Steady-state VPP droop under periodic row activation

Model and conventions

VPP is the boosted supply that drives the word lines of a DRAM array. Its voltage V(t) is held on a reservoir capacitor. Three premises are used throughout.

(P1) The reservoir is a linear capacitor C to ground.
(P2) The pump is a constant open-circuit voltage V₀ in series with a constant resistance R. It delivers the current (V₀ − V)/R continuously in time.
(P3) Each row activation removes a fixed charge Q > 0 in zero time, independently of V. There is no other load, and the parameters are such that V stays positive.

The droop is u = V₀ − V, positive when the rail is below V₀. A full reservoir has u = 0. For activations at period T, define

τ = RC,  q = Q/C,  x = T/τ,  a = exp(−x),  so that 0 < a < 1.

Problem 1. One activation

Find the change of droop at an activation and the recovery that follows it.

Solution. The pump current is finite, so it delivers no charge in zero time. All of Q comes from the reservoir: V falls by Q/C, and u rises by q.

Between activations the pump current charges the capacitor:

C dV/dt = (V₀ − V)/R,  that is,  du/dt = −u/τ.

If the droop is d just after an activation at t = 0, then until the next one

u(t) = d exp(−t/τ).  (1)

An activation therefore adds q to the droop, and a wait of length T multiplies the droop by a.

Problem 2. A periodic train

Activations occur at t = 0, T, 2T, … Let bₙ be the droop just before the nth activation and dₙ the droop just after it.
(a) Find the steady state.
(b) Show that it is reached from any starting voltage.
(c) Find dₙ for a reservoir that starts full.

Solution. (a) By Problem 1, dₙ = bₙ + q and bₙ₊₁ = a dₙ. Hence

bₙ₊₁ = a(bₙ + q).  (2)

A steady value B obeys B = a(B + q). The steady droops before and after an activation are then

B = qa/(1 − a) = q/(exp(x) − 1),
D = B + q = q/(1 − exp(−x)),  (3)

and B = aD. In voltages, with V⁻ just before and V⁺ just after an activation,

V⁻ = V₀ − (Q/C)/(exp(T/(RC)) − 1),
V⁺ = V⁻ − Q/C.  (4)

By (1), V rises monotonically between activations. So V⁺ is the minimum of the steady waveform, V⁻ is its maximum, and the peak-to-peak ripple is Q/C, whatever R and T are.

(b) Subtract B = a(B + q) from (2):

bₙ₊₁ − B = a(bₙ − B),  so  bₙ − B = aⁿ⁻¹(b₁ − B).

Since a < 1, the difference tends to zero for any b₁. The factor aⁿ⁻¹ equals exp(−t/τ) at the time t = (n − 1)T of the nth activation, so the settling time constant is τ.

(c) With b₁ = 0, bₙ = B(1 − aⁿ⁻¹). Add q and use B = aD:

dₙ = D(1 − aⁿ) = q(1 + a + … + aⁿ⁻¹).  (5)

Each earlier activation contributes its own step q, reduced by a for every period since. The sequence starts at d₁ = q and rises toward D.

Problem 3. Mean droop, bounds and limits

(a) Find the time average ū of the steady droop.
(b) Bound D in terms of ū and q.
(c) Find B and D for T ≫ τ and for T ≪ τ.

Solution. (a) Integrate (1) over one period with d = D, and use D(1 − a) = q:

ū = (1/T) ∫₀ᵀ D exp(−t/τ) dt = (τ/T) D(1 − a) = q/x = QR/T.  (6)

The mean pump current ū/R equals the mean load current Q/T. The mean droop does not depend on C.

(b) From exp(x) − 1 > x it follows that B < q/x = ū, so D < ū + q. For a lower bound, rewrite (3) as

D = (q/2) coth(x/2) + q/2,
B = (q/2) coth(x/2) − q/2.  (7)

For y > 0, tanh y < y, so coth(x/2) > 2/x. Together,

ū + q/2 < D < ū + q.  (8)

Also D > q, because B > 0. The step q and the mean ū, each taken alone, thus underestimate the peak droop.

(c) For x ≫ 1, B ≈ q exp(−x) and D → q. The reservoir refills between activations, and the peak droop is set by Q/C.

For x ≪ 1, use coth(x/2) = 2/x + x/6 + O(x³) in (7):

D = ū + q/2 + qx/12 + q·O(x³),
B = ū − q/2 + qx/12 + q·O(x³).

To leading order the ripple is centred on the mean droop QR/T, which exceeds the ripple by the factor 1/x.

Problem 4. Meeting a droop limit

The rail must satisfy V ≥ V_req at all times. Let Δ = V₀ − V_req > 0, so the steady-state condition is D ≤ Δ.
(a) Find the shortest period for given R and C.
(b) Find the smallest reservoir for given R and T.
(c) If D > Δ, find how many activations a full reservoir supports within the limit.
(d) Show that D also bounds the droop of an irregular train that starts from a full reservoir and has no gap shorter than T.

Solution. (a) By (3), D ≤ Δ is equivalent to exp(−x) ≤ 1 − q/Δ. If q ≥ Δ, no finite period satisfies this. If q < Δ, the condition is

T ≥ T_min = −RC ln(1 − q/Δ).  (9)

Solved for the pump resistance at fixed T and C, the same inequality reads

R ≤ R_max = −T/[C ln(1 − q/Δ)].  (10)

(b) Substitute q = ūx in (3):

D = ū g(x),  g(x) = x/(1 − exp(−x)).

At fixed R and T, ū is fixed and C enters through x = T/(RC). The derivative

g′(x) = [1 − (1 + x) exp(−x)]/(1 − exp(−x))²

is positive because exp(x) > 1 + x. So g rises from 1 at x → 0 without bound, and D falls toward ū as C grows. If ū ≥ Δ, no reservoir is large enough.

For k = Δ/ū > 1 there is one positive root x* of g(x) = k. Write this equation as x − k = −k exp(−x) and multiply by exp(x − k):

(x − k) exp(x − k) = −k exp(−k).

The Lambert function W is defined by W(z) exp(W(z)) = z. Here z = −k exp(−k) lies between −1/e and 0, where W has two real branches. The lower branch gives x − k = −k, that is x = 0, which is not a root of g(x) = k. The principal branch W₀ > −1 gives

x* = k + W₀(−k exp(−k)),  C ≥ C_min = T/(R x*).  (11)

(c) By (5), dₙ ≤ Δ is equivalent to exp(−nx) ≥ 1 − Δ/D. With ⌊ ⌋ the integer part,

n_max = ⌊−(1/x) ln(1 − Δ/D)⌋.  (12)

(d) Use induction. First, d₁ = q < D. If dₙ ≤ D and the next gap is Tₙ ≥ T, then

dₙ₊₁ = q + dₙ exp(−Tₙ/τ) ≤ q + aD = D.

So for q < Δ, a minimum spacing of T_min keeps any such train within the limit.

Problem 5. Energy per activation

In the steady state, find how the energy supplied by the source V₀ of the equivalent circuit divides between R and the load.

Solution. The source passes the charge Q per period and supplies V₀Q. The heat in R follows from (1), with B = aD, D − B = q and (7):

E_R = ∫₀ᵀ (u²/R) dt = (C/2)(D² − B²) = (Q/2)(D + B) = (Q²/(2C)) coth(x/2).  (13)

The load takes the energy that the capacitor loses in the step:

E_L = (C/2)[(V⁻)² − (V⁺)²] = Q(V⁻ + V⁺)/2 = V₀Q − (Q/2)(D + B).  (14)

Hence E_R + E_L = V₀Q. A constant current Q/T would dissipate Q²R/T in R per period. The pulsed load multiplies this heat by (x/2) coth(x/2), which exceeds 1 and tends to 1 as C grows.

Problem 6. Embedded DRAM with a small on-chip reservoir

Take a model macro. All its parameters are assumed, and the results are those of the model.

Pump: V₀ = 2.0 V, R = 1000 Ω.
Reservoir: C = 10 pF.
Charge per activation: Q = 2 pC.
Access transistor (n-channel): it must pass a bit-line level of 1.0 V with an overdrive of 0.2 V above its threshold, which is 0.5 V at that source voltage. V_req is the sum of the three.
Refresh: each of N = 512 rows is activated once in every interval t_ref = 40 µs.

(a) Does the rail meet the limit at a row period T = 8 ns?
(b) How many activations at this period can a full reservoir support?
(c) Restore the limit by changing one of T, R and C.
(d) Find the energy budget for the conditions of (a).
(e) Find the droop under evenly spaced refresh with no other traffic. Then find the share of activation slots that refresh takes when slots are spaced by T_min.

Solution. (a) The requirement is V_req = 1.70 V, so Δ = 300 mV. The scales are

τ = 10 ns,  x = 0.800,  a = 0.449,
q = 200 mV,  ū = 250 mV.

Both q and ū are below Δ. Equations (3) and (4) give

B = 163 mV,  V⁻ = 1.837 V,
D = 363 mV,  V⁺ = 1.637 V.

D lies between the bounds (8), which are 350 mV and 450 mV. The rail is above V_req just before each activation and on average, but it is 63 mV below V_req just after. The limit is not met. By (1) the violation lasts τ ln(D/Δ) = 1.91 ns in each period.

(b) Equation (5) gives

d₁ = 200 mV,  d₂ = 290 mV,  d₃ = 330 mV.

The third activation breaks the limit, in agreement with n_max = 2 from (12).

(c) Since q < Δ and ū < Δ, each of the three changes can succeed.

Longer period, from (9): T_min = 11.0 ns.
Stronger pump, from (10): R_max = 728 Ω.
Larger reservoir, from (11): k = 1.20, x* = 0.376, C_min = 21.3 pF.

The last option multiplies C by 2.13 to lower D by 17 %, because the part ū of the droop does not respond to C. For periods at or below QR/Δ = 6.67 ns, ū ≥ Δ, and no reservoir meets the limit with this pump.

The row period T is varied in the figure, which shows the steady droops D, ū and B at fixed R = 1000 Ω, C = 10 pF and Q = 2 pC. At short periods D and B lie about q/2 above and below the mean ū, while at long periods the reservoir refills, so B tends to zero and D levels off at q = 200 mV. The mean is below the limit Δ for all periods longer than 6.67 ns, but the peak falls to Δ only at T_min = 11.0 ns.

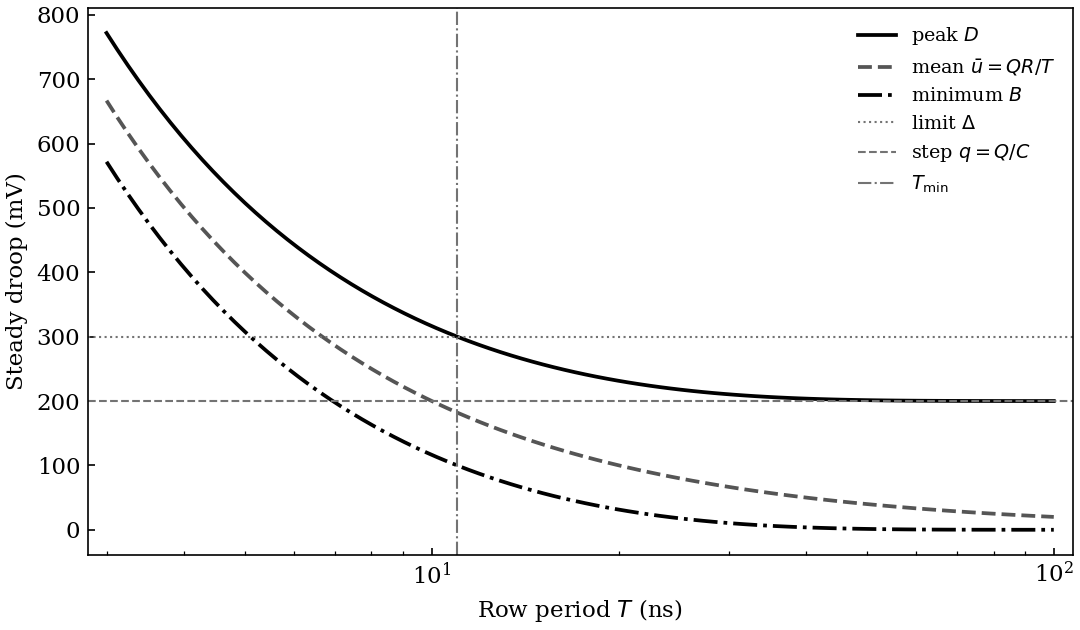

(d) The source supplies V₀Q = 4 pJ per activation. By (13) and (14), E_R = 0.526 pJ heats the pump resistance and E_L = 3.47 pJ goes to the load. The heat is 1.05 times that of a constant current with the same mean.

(e) Evenly spaced refresh has the period t_ref/N = 78.1 ns, so x = 7.81. Equation (3) gives B = 0.081 mV and D = 200 mV. Refresh alone meets the limit, with a peak droop set by Q/C.

Now let refreshes and accesses share slots spaced by T_min. By Problem 4(d), the rail stays at or above V_req for any pattern of used and empty slots that starts from a full reservoir. Refresh takes the share N T_min/t_ref = 14.1 % of the slots. With the reservoir enlarged to C_min, the slots can be spaced by 8 ns, and the share falls to 10.2 %.